# Inverse-power lattice sums by incomplete gamma functions

## Definitions

Take a Bravais lattice in $d$ dimensions with one site per cell of volume $V$. Its vectors are $\mathbf R$, the reciprocal vectors $\mathbf G$ obey $e^{i\mathbf G\cdot\mathbf R}=1$, and a prime on a sum omits the zero vector. With the pair energy $Cr^{-p}$, the energy per site is

$$E=\tfrac12\,C\,S(p),\qquad S(p)={\sum_{\mathbf R}}'R^{-p},$$

which converges for $p>d$.

The upper incomplete gamma function is $\Gamma(s,x)=\int_x^\infty u^{s-1}e^{-u}\,du$, defined for every real $s$ when $x>0$. The closed forms below follow from $\Gamma(1,x)=e^{-x}$, $\Gamma(\tfrac12,x)=\sqrt\pi\,\operatorname{erfc}\sqrt x$ and the recurrence $\Gamma(s+1,x)=s\,\Gamma(s,x)+x^se^{-x}$.

## The general statement

Euler's integral writes each inverse power as a superposition of Gaussians:

$$\Gamma(p/2)\,S(p)=\int_0^\infty t^{p/2-1}\,[\Theta(t)-1]\,dt,\qquad \Theta(t)=\sum_{\mathbf R}e^{-tR^2}.\tag{1}$$

Poisson summation gives

$$\Theta(t)=\frac1V\left(\frac\pi t\right)^{d/2}\sum_{\mathbf G}e^{-G^2/4t}.\tag{2}$$

Split the integral (1) at $t=a^2$, with any inverse length $a>0$. Above the split, integrate term by term with $u=tR^2$. Below it, insert (2) and put $u=G^2/4t$ for $G\neq0$. The $G=0$ term and the $-1$ are integrals of powers of $t$. The result is

$$\begin{aligned}\Gamma(p/2)\,S(p)={}&{\sum_{\mathbf R}}'\frac{\Gamma(p/2,\,a^2R^2)}{R^p}+\frac{\pi^{d/2}}{V}{\sum_{\mathbf G}}'\left(\frac G2\right)^{p-d}\Gamma\!\left(\frac{d-p}{2},\frac{G^2}{4a^2}\right)\\&+\frac{2\pi^{d/2}a^{p-d}}{(p-d)V}-\frac{2a^p}{p}.\end{aligned}\tag{3}$$

We call these the real-space, reciprocal, uniform and self terms. Since $\Gamma(s,x)\sim x^{s-1}e^{-x}$ at large $x$, both series have Gaussian decay and converge for every $p$. Equation (3) therefore continues $S(p)$ analytically, with a simple pole at $p=d$.

For $0<p<d$, add a neutralising background of density $-1/V$ that obeys the same pair law. By convention, sites and background are combined for each Gaussian before the integration over $t$. With $J(t)=(\pi/t)^{d/2}/V$, the site–background energy contributes $-J$ per site and the background's own energy $+J/2$, so $\Theta-1$ in (1) becomes $\Theta-1-J$. Below the split this cancels the $G=0$ term. Above it, it adds

$$-\int_{a^2}^\infty t^{p/2-1}J(t)\,dt=\frac{2\pi^{d/2}a^{p-d}}{(p-d)V},$$

which is the uniform term again. Thus (3) gives the plain sum for $p>d$ and the neutralised sum for $0<p<d$.

## The smallest model: a chain with one site per cell

Take $d=1$ and unit spacing, so that $V=1$, $R=|n|$ and $G=2\pi|m|$ with integers $n,m$. The definition of the Riemann zeta function gives $S(p)=2\zeta(p)$ for $p>1$, against which (3) can be checked.

### A convergent sum: $p=2$

Here $S=\pi^2/3$. With $\Gamma(-\tfrac12,x)=2e^{-x}/\sqrt x-2\sqrt\pi\,\operatorname{erfc}\sqrt x$, the right side of (3) becomes

$$W(a)=2\sum_{n\ge1}\frac{e^{-a^2n^2}}{n^2}+4\sqrt\pi\sum_{m\ge1}\left[a\,e^{-\pi^2m^2/a^2}-\pi^{3/2}m\operatorname{erfc}\frac{\pi m}{a}\right]+2\sqrt\pi\,a-a^2.\tag{4}$$

The derivative of the square bracket with respect to $a$ is $e^{-\pi^2m^2/a^2}$. The uniform and self terms supply the missing $m=0$ and $n=0$ terms of the differentiated series, so

$$\frac{dW}{da}=-2a\sum_{n=-\infty}^{\infty}e^{-a^2n^2}+2\sqrt\pi\sum_{m=-\infty}^{\infty}e^{-\pi^2m^2/a^2}=0$$

by (2). As $a\to0$, the first series in (4) tends to $2\zeta(2)$ and the other terms vanish. Hence $W(a)=\pi^2/3$ for every $a$, as (3) states.

Eight terms of each series give the following values, to be compared with $\pi^2/3$ = 3.289868.

| $a$ | real-space | reciprocal | uniform | self | total |
|---|---|---|---|---|---|
| $1$ | 0.744944 | 0.000016 | 3.544908 | $-1$ | 3.289868 |
| $\sqrt\pi$ | 0.086430 | 0.061846 | 6.283185 | -3.141593 | 3.289868 |
| $3$ | 0.000247 | 1.654898 | 10.634723 | $-9$ | 3.289868 |

Raising $a$ moves weight from the real-space series to the reciprocal one. At $a=\sqrt\pi$ their Gaussian factors are equal, and the terms with $n=m=1$ alone give

$$W\approx\pi+(2+4\pi)e^{-\pi}-4\pi^2\operatorname{erfc}\sqrt\pi .$$

This equals 3.289865 and falls short of $\pi^2/3$ by 3.3 × 10⁻⁶.

### A neutralised sum: $p=1/2$

At $a=\sqrt\pi$ the two series in (3) coincide term by term:

$$\Gamma(\tfrac14)\,S(\tfrac12)=4\sum_{n\ge1}\frac{\Gamma(\tfrac14,\pi n^2)}{\sqrt n}-8\pi^{1/4}.$$

Three terms give $S$ = -2.92071, and the continued zeta function gives $2\zeta(\tfrac12)$ = -2.92071.

For a direct check of the background, keep the sites with $|n|\le N$ and the background on $|x|\le N+\tfrac12$. This segment is neutral, and the sum seen by its central site is $2\sum_{n=1}^N n^{-1/2}-4\sqrt{N+1/2}$. For $N=50$ it equals -2.92059.

## Three dimensions: bcc against fcc

We compare rigid, static lattices at equal volume per atom and call the one with lower $E$ the more stable. Lengths are measured in units of $V^{1/3}$, so $S$ is a pure number and $E=\tfrac12CV^{-p/3}S$.

### A crossing in closed form

Choose $a=\sqrt\pi$ and write $\mathbf G=2\pi\mathbf K$. The vectors $\mathbf K$ form the dual lattice $L^*$ of the lattice $L$, and it too has unit cell volume. Dividing (3) by $\pi^{p/2}$ gives

$$\pi^{-p/2}\,\Gamma(p/2)\,S_L(p)=T_L(p)+T_{L^*}(3-p)+\frac{6}{p(p-3)},\qquad T_L(q)={\sum_{\mathbf R\in L}}'\frac{\Gamma(q/2,\pi R^2)}{(\pi R^2)^{q/2}}.\tag{5}$$

The right side is unchanged when $p\to3-p$ and $L\leftrightarrow L^*$ together. The bcc and fcc lattices are each other's duals, so

$$S_{\rm bcc}(\tfrac32)=S_{\rm fcc}(\tfrac32),\qquad S_{\rm fcc}(2)=\pi S_{\rm bcc}(1),\qquad S_{\rm bcc}(2)=\pi S_{\rm fcc}(1).$$

The two structures are degenerate at $p=3/2$. Their difference $\Delta S=S_{\rm bcc}-S_{\rm fcc}$ obeys $\Delta S(2)=-\pi\,\Delta S(1)$.

### The dispersion sum: $p=6$

With $b=G/2a$ and $V$ restored, the recurrence reduces (3) to

$$S(6)={\sum_{\mathbf R}}'\frac{e^{-a^2R^2}}{R^6}\left(1+a^2R^2+\tfrac12a^4R^4\right)+\frac{\pi^{3/2}a^3}{3V}\sum_{\mathbf G}\left[(1-2b^2)e^{-b^2}+2\sqrt\pi\,b^3\operatorname{erfc}b\right]-\frac{a^6}{6}.$$

This is the dispersion Ewald sum. Its $\mathbf G$ sum includes $G=0$, where the bracket equals 1 and gives the uniform term.

### Numbers

Both lattices have vectors $(c/2)(i,j,k)$ with integers $i,j,k$ and cube edge $c$, so $R^2=c^2\nu/4$ with $\nu=i^2+j^2+k^2$. We keep the shells with $R^2<7$.

| lattice | $c^3$ | condition | $\nu$ (number of sites) |
|---|---|---|---|
| bcc | 2 | $i,j,k$ of equal parity | 3 (8), 4 (6), 8 (12), 11 (24), 12 (8), 16 (6) |
| fcc | 4 | $i+j+k$ even | 2 (12), 4 (6), 6 (24), 8 (12), 10 (24) |

Equation (5) then gives these sums, the first three with the background.

| $p$ | $S_{\rm bcc}$ | $S_{\rm fcc}$ | $\Delta S$ | more stable for $C>0$ |
|---|---|---|---|---|
| 1 | -2.888462 | -2.888282 | −1.79 × 10⁻⁴ | bcc |
| 3/2 | -4.920602 | -4.920602 | 0 | degenerate |
| 2 | -9.073806 | -9.074369 | 5.64 × 10⁻⁴ | fcc |
| 6 | 7.261433 | 7.226961 | 0.0345 | fcc |
| 12 | 3.200591 | 3.032970 | 0.168 | fcc |

Evaluating (3) on the same shells with $a=2$ reproduces each of the ten sums to one part in a million. For an attraction, $C<0$, the order of the energies is reversed, so the $p=6$ attraction favours bcc at equal volume.

The difference $\Delta S$ of the neutralised sums, computed from (5) at unit volume per atom, is plotted against $p$, with the tabulated values at $p=1$, $3/2$ and $2$ marked. It changes sign at $p=3/2$, where duality makes the two structures degenerate. Over the range shown, a repulsion ($C>0$) favours bcc below this exponent, the Coulomb case $p=1$ included, and fcc above it.

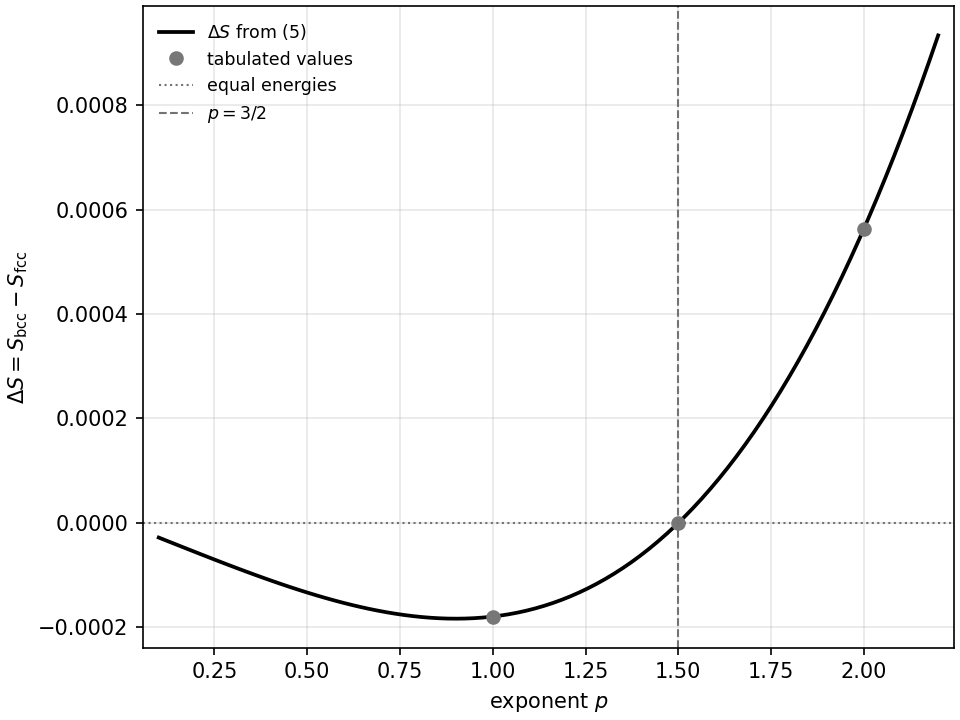

### An inverse-power model of Na

Assume a volume of 40 Å³ per atom. The energies that follow are those of this model:

$$\Delta E=E_{\rm bcc}-E_{\rm fcc}=\tfrac12\,C\,V^{-p/3}\,\Delta S .$$

- Treat the atoms as point ions Na⁺ in a uniform electron background, so that $p=1$ and $C=e^2/4\pi\varepsilon_0$, with $e$ the elementary charge. Then $\Delta E$ = −0.378 meV per atom, and bcc is the more stable.
- Treat them as repulsive cores with $p=12$ and $C=\epsilon\sigma^{12}$, with assumed values $\epsilon$ = 0.1 eV and $\sigma$ = 3 Å. Then $\Delta E$ = 1.74 meV per atom, and fcc is the more stable.

The volume enters $\Delta E$ through the positive factor $V^{-p/3}$. For a single inverse power, a change of the common volume therefore rescales the energy difference and leaves its sign to $p$ and the sign of $C$.